**Uniform cross-section of the retaining-ring bow wave**

A polishing pad carries a slurry film of thickness hf towards a retaining ring that lets through a thickness hg < hf. The excess collects at the leading edge and runs along it as a bow wave. For a given constant ratio of wave speed to tangential pad speed, the area of this wave follows from a volume balance. A momentum balance then fixes the speed of the wave when no drag acts on it.

**Premises and conventions**

1. The ring has outer radius R. It does not spin, and its centre is fixed. The pad turns at constant angular velocity Ω > 0, counterclockwise, about an axis at distance D > R from the ring centre.

2. The arriving film has uniform thickness hf and moves rigidly with the pad. The slurry has constant density ρ, and the flow is steady in the frame of the ring.

3. At each point of the leading edge the ring admits the volume flow of a layer of thickness hg moving with the pad. The thickness hg is the same at every angle. The remaining thickness

e = hf − hg

joins the wave. Fluid in the wave is not admitted later. If the ring has slots, hg and all wave quantities are means over one slot pitch, and the pitch is small compared with R.

4. The wave is narrow compared with R, so it is treated as a stream lying on the circle of radius R. Its cross-sectional area A is taken above the admitted layer. Its velocity v along the edge is uniform over the section.

5. No fluid enters the wave through its two ends, where the leading edge meets the trailing edge.

Place the origin at the ring centre and the pad axis at (0, −D). The angle θ is measured counterclockwise from the positive x axis. The outward normal and the tangent of the ring are

n = (cos θ, sin θ), t = (−sin θ, cos θ).

Tangential velocities and flows count as positive in the direction of t.

**Pad velocity at the ring**

A point of the ring edge has the position (R cos θ, R sin θ). Relative to the pad axis this is (R cos θ, R sin θ + D). Rigid rotation gives the pad velocity there:

u = Ω (−R sin θ − D, R cos θ).

Its component along n is

u·n = −Ω(R sin θ + D) cos θ + ΩR cos θ sin θ = −ΩD cos θ.

The pad therefore moves towards the ring at the speed ΩD cos θ wherever cos θ > 0. This defines the leading edge, −π/2 < θ < π/2.

The component along t is

uₜ = Ω(R sin θ + D) sin θ + ΩR cos² θ = Ω(R + D sin θ).

Differentiation gives

duₜ/dθ = ΩD cos θ.

The rate at which the tangential pad velocity changes with angle thus equals the speed of approach. This equality is what will make the area uniform.

Because R < D, uₜ vanishes at one angle on the leading edge,

θ₀ = −arcsin(R/D).

This point lies on the side of the ring nearer the pad axis. The tangential pad velocity is negative below θ₀ and positive above it.

**Volume balance**

Let Q = A v be the volume flow of the wave in the direction of t. An edge element of length R dθ receives excess fluid at the rate e ΩD cos θ · R dθ. In steady flow this equals the increase of Q across the element:

dQ/dθ = e R ΩD cos θ = e R duₜ/dθ.

Integration gives

Q = e R (uₜ − u₁),

with a constant u₁ still to be found.

By premise 5, Q cannot be positive at θ = −π/2 or negative at θ = π/2. Since Q rises continuously between these ends, it vanishes at one angle θ₁ of the closed interval, and u₁ is the value of uₜ there.

**Area for a given speed ratio**

Let the wave move at a constant multiple of the tangential pad velocity,

v = b uₜ, b > 0.

Then

A = Q/v = e R (uₜ − u₁)/(b uₜ).

If u₁ were not zero, the numerator and denominator would have opposite signs at angles between θ₀ and θ₁. The area would be negative there, which is impossible. Hence u₁ = 0 and θ₁ = θ₀: the wave divides where the tangential pad velocity vanishes. It follows that

Q = e R uₜ

and

**A = R(hf − hg)/b.**

At θ₀ itself both Q and v vanish, and the area takes this same value by continuity. Thus A is the same at every angle of the leading edge. The flow grows away from θ₀, but the velocity grows in the same proportion. Neither Ω nor D remains in the area.

For full pad drag, the pad carries the wave along the edge at its own tangential velocity. Then v = uₜ, so b = 1 and

A = R(hf − hg).

**Speed ratio without drag**

Now let v be unknown. Suppose that neither the pad, the admitted layer nor the ring exerts a tangential force on the wave. Suppose also that the resultant of pressure and surface tension on a cross-section does not vary with θ, so that it gives no net tangential force. Arriving excess fluid brings the tangential velocity uₜ with it and mixes at once into the wave. The ring takes up its normal momentum.

The momentum flow of the wave is ρQv t. As θ changes, t turns, but dt/dθ is perpendicular to t. The tangential component of the momentum balance is therefore

d(Qv)/dθ = e R (duₜ/dθ) uₜ,

after division by ρ. With finite v, the product Qv vanishes at θ₁, where Q = 0. Integration from θ₁ gives

Qv = ½ e R (uₜ² − u₁²).

The volume balance still gives Q = e R (uₜ − u₁). Division of the two results yields

v = ½(uₜ + u₁).

At θ₁ this velocity equals u₁. If u₁ were positive, v would be positive just below and just above θ₁. Because u₁ > 0 places θ₁ above θ₀, there are points of the leading edge just below θ₁, and Q is negative there. The area Q/v would be negative. If u₁ were negative, θ₁ would lie below θ₀. Just above θ₁, Q would be positive and v negative, again giving a negative area. Hence u₁ = 0, and

v = ½ uₜ, b = 1/2, A = 2R(hf − hg).

The factor 1/2 arises because the wave at a given angle contains fluid collected at all angles back to θ₀. That fluid arrived with tangential velocities between zero and the local uₜ, and their mean, weighted by the volume collected, is ½uₜ.

The collection is inelastic even in the tangential motion alone. From θ₀ to θ > θ₀, the arriving fluid brings tangential kinetic energy at the rate

∫ ½ρ e R uₜ² duₜ = ρ e R uₜ³/6,

where the integral runs from 0 to the local uₜ. The wave carries

½ρQv² = ½ρ(e R uₜ)(uₜ/2)² = ρ e R uₜ³/8.

The ratio is 3/4, so one quarter of the tangential kinetic energy is lost in mixing. For θ < θ₀ both rates change sign with the direction of flow, and the ratio is the same.

**Drag required by other speed ratios**

Let F be the tangential drag force on the wave per unit length of edge. With Q = e R uₜ and v = b uₜ, the momentum balance gives

R F = ρ d(b e R uₜ²)/dθ − ρ e R uₜ duₜ/dθ.

Carrying out the derivative and dividing by R,

F = (2b − 1) ρ e uₜ ΩD cos θ.

The force vanishes for b = 1/2. For b = 1 it is ρ e uₜ ΩD cos θ, which has the direction of the tangential pad motion. A constant b between these values requires a drag with this same dependence on angle. If b varies with θ instead, while v keeps the sign of uₜ, the volume balance gives A(θ) = R(hf − hg)/b(θ), and the area is not uniform.

**Check by the swept film**

The flows leaving the two ends have the magnitudes

at θ = π/2: e R Ω(D + R),
at θ = −π/2: e R Ω(D − R).

Their sum is 2e R ΩD. Independently, the ring intercepts the part of the pad between the radii D − R and D + R from the pad axis. The excess layer there carries the flow

∫ e Ω s ds = ½ e Ω[(D + R)² − (D − R)²] = 2e R ΩD,

with s running from D − R to D + R. The two results agree.

**Illustration: a ring with wide slots**

Consider a model ring with R = 165 mm and D = 200 mm on a pad turning at Ω = 8 rad/s. The arriving film has hf = 0.1 mm. Slots occupy the fraction f = 0.8 of the leading edge in every pitch. It is assumed that a slot admits the full arriving film and that the lands between slots admit an assumed thickness hl = 0.02 mm.

The mean over one pitch is

hg = f hf + (1 − f) hl = 0.0840 mm.

The ring therefore admits the fraction 0.840 of the film. The excess is

e = hf − hg = (1 − f)(hf − hl) = 0.0160 mm.

At fixed hf and hl the wave area is thus proportional to the closed fraction 1 − f of the edge.

For full pad drag,

A = R e = 2.64 mm².

For frictionless inelastic collection,

A = 2R e = 5.28 mm².

The narrow-wave premise can be checked with an assumed triangular section. Let the surface fall from the ring to the admitted layer with an assumed slope q = 0.5. A triangle of width W has the height qW and the area A = qW²/2, so W = √2 √(A/q). This gives

b = 1: width 3.25 mm, height 1.62 mm;
b = 1/2: width 4.60 mm, height 2.30 mm.

The ratio W/R is 0.0197 for b = 1 and 0.0279 for b = 1/2, so both waves are narrow compared with R.

The wave divides at θ₀ = −55.6°. It discharges 7.71 cm³/s at the end farther from the pad axis and 0.739 cm³/s at the nearer end. These flows are the same for both values of b. In this model ring, the uniform bow wave has a cross-section of 2.64 mm² with full pad drag and 5.28 mm² without drag.

The division A = Q/v is plotted along the leading edge for the wave without drag, b = 1/2, with R = 165 mm and D = 200 mm held fixed. Flow, velocity and area are scaled by eΩR², ΩR and eR. Flow and velocity change sign together at θ₀ and stay in the same proportion on both sides, so the area is a level line.

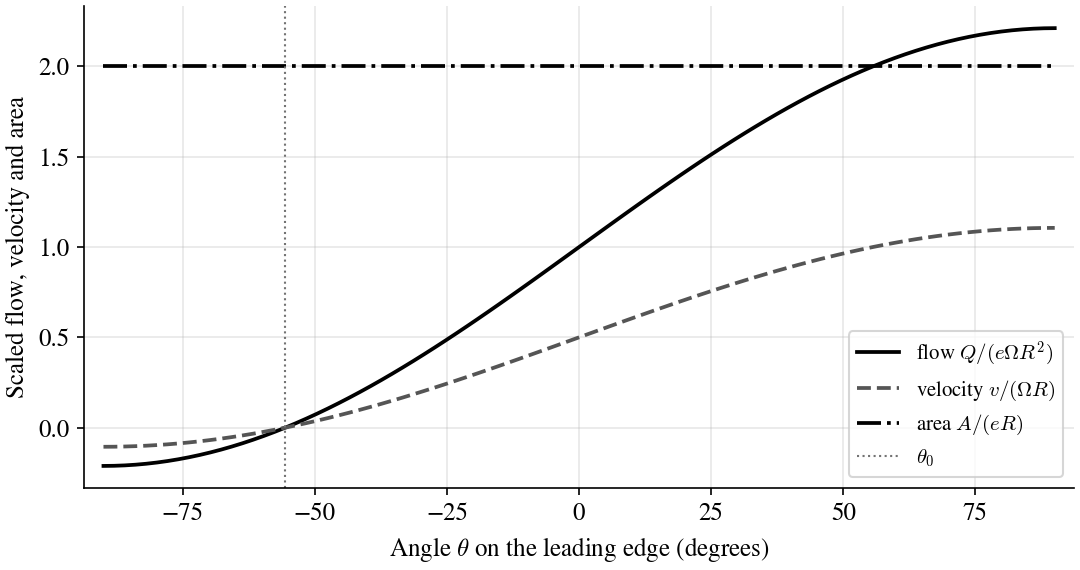

